Dear colleague,

Water trapped at a hydrophilic bond leaves through the oxides on both wafers and is consumed at the silicon. Let each oxide have thickness $L$, let $D$ be the diffusivity of water in it, and let the interface hold an areal amount $H\,C(0)$ of water per oxide side. I show below that the slowest decay rate is

$$
\lambda=\frac{D\beta^2}{L^2},\qquad \beta\tan\beta=\frac{L}{H},\qquad 0<\beta<\frac{\pi}{2},
$$

and that the total trapped water decays at this rate from every nonzero starting distribution. The proof also brackets the time needed to remove a chosen fraction of the water.

## Premises

Let $x$ be the distance from the bonding interface into an oxide, so that $x=0$ is the interface and $x=L$ is the silicon. $C(x,t)$ is the number of water molecules per volume. I assume the following.

1. The bond is laterally uniform and the temperature is constant. Water enters or leaves the bonded stack nowhere else, and it does not react inside the oxide.
2. Water in the oxide obeys Fick's law with constant $D>0$. The flux towards the silicon is $-D\,\partial_x C$.
3. The interface is in local equilibrium with the oxide surfaces that face it. Its areal water content is $2H\,C(0,t)$, one half being assigned to each side. The constant $H>0$ is a length, because it is the ratio of an areal density to a volume density.
4. The silicon consumes arriving water at once, by $\mathrm{Si}+2\,\mathrm{H_2O}\to\mathrm{SiO_2}+2\,\mathrm{H_2}$. Hence $C(L,t)=0$.
5. The oxide grown by this reaction is left out of $L$, which stays constant, and the released hydrogen does not alter $D$ or $H$.
6. For $t>0$ the concentration has continuous derivatives $\partial_tC$, $\partial_xC$ and $\partial_x^2C$ up to both boundaries. As $t\to0$ it approaches the starting state in the mean-square sense defined below.

## From two oxides to one

Call the concentrations in the two oxides $C_1(x,t)$ and $C_2(x,t)$, with $x$ measured outwards from the interface in each. They share the value at $x=0$. What the interface loses is what enters the oxides, so

$$
2H\,\partial_t C(0,t)=D\,\partial_xC_1(0,t)+D\,\partial_xC_2(0,t).
$$

Now take the average $C=(C_1+C_2)/2$. The diffusion equation is linear and both oxides have the same $D$ and $L$. The average therefore obeys

$$
\partial_tC=D\,\partial_x^2C\quad(0<x<L),\qquad C(L,t)=0,\qquad H\,\partial_tC(0,t)=D\,\partial_xC(0,t).
$$

The total water per bonded area is $2N(t)$, where

$$
N(t)=\int_0^L C\,dx+H\,C(0,t).
$$

The one-sided problem thus gives the total water even if the two oxides start with different profiles. From here on, $C$ denotes the average.

## A decaying mode

Try $C=e^{-\lambda t}\varphi(x)$ with $\lambda=Dk^2$ and $k>0$. The diffusion equation becomes $\varphi''=-k^2\varphi$. The solution that vanishes at the silicon is, up to a factor,

$$
\varphi(x)=\sin\!\big(k(L-x)\big).
$$

At the interface, $\varphi(0)=\sin kL$ and $\varphi'(0)=-k\cos kL$. The interface balance requires

$$
-HDk^2\sin kL=-Dk\cos kL,
\qquad\text{that is}\qquad
Hk\sin kL=\cos kL .
$$

With $\beta=kL$ this is $\beta\tan\beta=L/H$. (A zero of $\cos\beta$ cannot solve the balance, since $\sin\beta$ would then have to vanish too, so the division is allowed.)

On $0<\beta<\pi/2$ the factors $\beta$ and $\tan\beta$ are both positive and increasing. Their product rises continuously from 0 to infinity, so there is one root in this interval for each $L/H>0$. From now on $\beta$, $k=\beta/L$, $\varphi$ and $\lambda=Dk^2$ refer to this root. Since $0<k(L-x)\le\beta<\pi/2$ for $0\le x<L$, the function $\varphi$ is positive there and has its maximum at the interface.

Every other positive root of the same equation is larger than $\pi/2$ and gives a faster mode. That comparison covers separable solutions of this form. The next two sections treat an arbitrary solution, without assuming that it can be expanded in modes.

## Nothing decays more slowly

The interface stores water, so it must be counted in the scalar product. Define

$$
\langle f,g\rangle=\int_0^L f g\,dx+H f(0)g(0),\qquad E(t)=\langle C,C\rangle .
$$

For a starting state, the interface value is specified separately from the profile inside the oxide. Premise 6 means that $\langle C-C_{\rm start},C-C_{\rm start}\rangle\to0$ as $t\to0$.

Differentiate $E$, insert the diffusion equation and the interface balance, and integrate by parts:

$$
\begin{aligned}
\frac{dE}{dt}
&=2D\int_0^L C\,\partial_x^2C\,dx+2D\,C(0,t)\,\partial_xC(0,t)\\
&=2D\big[C\,\partial_xC\big]_0^L-2D\int_0^L(\partial_xC)^2dx+2D\,C(0,t)\,\partial_xC(0,t)\\
&=-2D\int_0^L(\partial_xC)^2dx .
\end{aligned}
$$

The boundary term at $L$ vanishes because $C(L,t)=0$, and the one at the interface cancels the storage term.

We now need a lower bound on the last integral. Let $f$ be any function with a continuous derivative on $[0,L]$ and $f(L)=0$. For $0\le x<L$, expansion of the square and the product rule give

$$
f'^2=\left(f'-f\frac{\varphi'}{\varphi}\right)^2+\frac{d}{dx}\left(f^2\frac{\varphi'}{\varphi}\right)-f^2\frac{\varphi''}{\varphi}.
$$

The last term equals $+k^2f^2$. Integrate from 0 to $L$. Near the silicon, $f^2$ vanishes at least as fast as $(L-x)^2$, while $\varphi'/\varphi$ grows as $-1/(L-x)$, so the total derivative contributes nothing at that end. At the interface it contributes

$$
-f(0)^2\frac{\varphi'(0)}{\varphi(0)}=f(0)^2\,k\cot\beta=k^2H f(0)^2,
$$

where the last step uses $\cot\beta=kH$. Therefore

$$
\int_0^L f'^2dx=\int_0^L\left(f'-f\frac{\varphi'}{\varphi}\right)^2dx+k^2\langle f,f\rangle\;\ge\;k^2\langle f,f\rangle .
$$

Apply this to $f=C(\cdot,t)$. Then $dE/dt\le-2Dk^2E=-2\lambda E$. Thus $e^{2\lambda t}E(t)$ cannot increase, and

$$
E(t)\le E(0)\,e^{-2\lambda t}.
$$

To turn this into a statement about water content, note that $N=\langle C,1\rangle$ and $\langle1,1\rangle=L+H$. The Cauchy–Schwarz inequality gives

$$
N(t)\le\sqrt{(L+H)E(t)}\le\sqrt{(L+H)E(0)}\;e^{-\lambda t}.
$$

## The slow rate is reached from every start

An upper bound alone would permit faster decay. To exclude it, follow the weighted amount $M(t)=\langle C,\varphi\rangle$. Two integrations by parts give

$$
\begin{aligned}
\frac{dM}{dt}
&=D\int_0^L\varphi\,\partial_x^2C\,dx+D\,\varphi(0)\,\partial_xC(0,t)\\
&=D\,C(0,t)\,\varphi'(0)+D\int_0^L C\,\varphi''\,dx .
\end{aligned}
$$

The mode condition reads $\varphi'(0)=-k^2H\varphi(0)$, and $\varphi''=-k^2\varphi$. Hence $dM/dt=-\lambda M$, and $M(t)=M(0)e^{-\lambda t}$.

The concentration must also stay nonnegative. Let $C^-=\min(C,0)$. The calculation used for $E$, with $C^-$ as the multiplying function, gives

$$
\frac{d}{dt}\langle C^-,C^-\rangle=-2D\int_0^L(\partial_xC^-)^2dx\le0 .
$$

The starting state is nonnegative, so $|C^-|\le|C-C_{\rm start}|$, and $\langle C^-,C^-\rangle$ tends to zero as $t\to0$. Being nonnegative and nonincreasing, it remains zero.

Since $C\ge0$ and $\varphi(x)\le\varphi(0)$, we have $M(t)\le\varphi(0)N(t)$. Together with the upper bound this yields

$$
\frac{M(0)}{\varphi(0)}\,e^{-\lambda t}\le N(t)\le\sqrt{(L+H)E(0)}\;e^{-\lambda t}.
$$

For a nonzero, nonnegative start $M(0)$ is positive. The water content is then held between two positive multiples of $e^{-\lambda t}$, so that

$$
\boxed{\;-\lim_{t\to\infty}\frac{\ln N(t)}{t}=\lambda=\frac{D\beta^2}{L^2},\qquad \beta\tan\beta=\frac LH,\qquad 0<\beta<\frac\pi2\;}
$$

(inside the logarithm, $N$ is divided by any fixed areal density).

## Time to remove the water

Suppose that all water starts at the interface and none in the oxide. With starting interface concentration $C_0$, we have

$$
N(0)=HC_0,\qquad E(0)=HC_0^2,\qquad M(0)=HC_0\varphi(0).
$$

The bounds become

$$
e^{-\lambda t}\le\frac{N(t)}{N(0)}\le\sqrt{1+\frac LH}\;e^{-\lambda t}.
$$

Let $t_\varepsilon$ be the time at which a fraction $\varepsilon$ of the water remains, with $0<\varepsilon<1$. Solving the two inequalities for time gives

$$
\frac{1}{\lambda}\ln\frac1\varepsilon\;\le\;t_\varepsilon\;\le\;\frac1\lambda\left[\ln\frac1\varepsilon+\frac12\ln\!\left(1+\frac LH\right)\right].
$$

You can also estimate the time constant $\tau=1/\lambda$ without solving for $\beta$. Since $H/L=\cot\beta/\beta$,

$$
\tau=\frac{L^2}{D\beta^2}=\frac{HL}{D}+g(\beta)\frac{L^2}{D},\qquad g(\beta)=\frac{1-\beta\cot\beta}{\beta^2}.
$$

The partial-fraction expansion of the cotangent gives

$$
g(\beta)=2\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2-\beta^2}.
$$

Each term increases with $\beta$ on our interval. The sum tends to $1/3$ as $\beta\to0$, and the closed form gives $4/\pi^2$ at $\beta=\pi/2$. Hence

$$
\frac{HL}{D}+\frac{L^2}{3D}<\tau<\frac{HL}{D}+\frac{4L^2}{\pi^2D}.
$$

The first term is the storage length $H$ times the diffusion resistance $L/D$. The second comes from storage within the oxide itself. For fixed $L$ and $D$, a larger $H$ lengthens the decay. As $H/L\to\infty$, $\tau D/(HL)\to1$. As $H/L\to0$, $\tau\to4L^2/(\pi^2D)$.

The exact time constant is compared with its two limits, $HL/D$ for large $H/L$ and $4L^2/(\pi^2D)$ for small $H/L$, all in units of $L^2/D$, so that $H/L$ is the only parameter. The exact curve lies above both limits and passes from one to the other as $H/L$ grows. Around their crossing at $H/L=$ 0.405, neither limit alone gives a good estimate, because storage in the oxide and storage at the interface both matter.

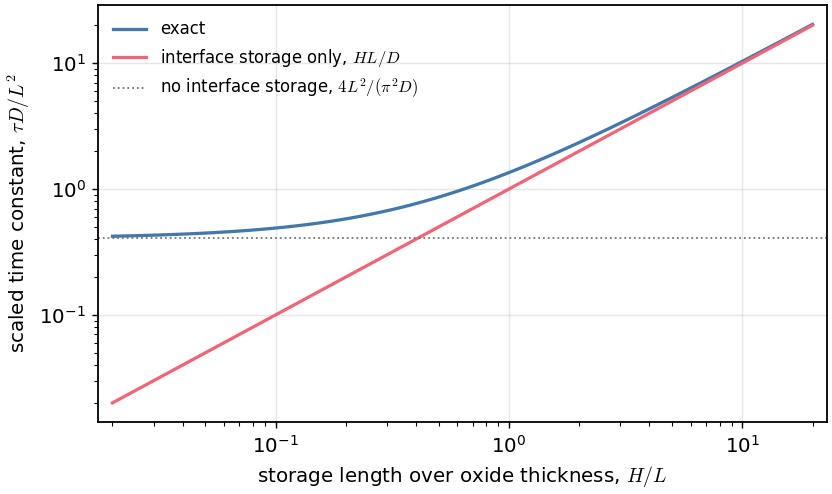

The slowest mode also tells you where its water sits. Its oxide contains $\int_0^L\varphi\,dx=(1-\cos\beta)/k$, and its interface contains $H\sin\beta=\cos\beta/k$. The sum is $1/k$, so the interface holds the fraction $\cos\beta$ of the water in this mode.

## Illustration: native oxide on both wafers

Take a model bond with a native oxide of 1 nm on each wafer, annealed at 200 °C. For the diffusivity I use $D=D_0e^{-E_a/(k_BT)}$ with an assumed prefactor $D_0=$ 10⁻⁶ cm²/s and an assumed activation energy $E_a=$ 0.8 eV. The storage length is assumed to be $H=$ 10 nm. The resulting times belong to this model.

At the absolute temperature $T=$ 473.15 K the diffusivity is $D=$ 3.01 × 10⁻¹⁵ cm²/s. The ratio $L/H$ is 0.100, and the root of $\beta\tan\beta=L/H$ is $\beta=$ 0.3111. Therefore

- the slowest decay rate is $\lambda=$ 0.0291 s⁻¹;
- the time constant is $\tau=$ 34.32 s, and the bracket without $\beta$ runs from 34.314 s to 34.553 s;
- the interface holds 95.2 percent of the water in the slowest mode.

If all water starts at the interface, the time at which 1 percent of it remains lies between 158.1 s and 159.7 s.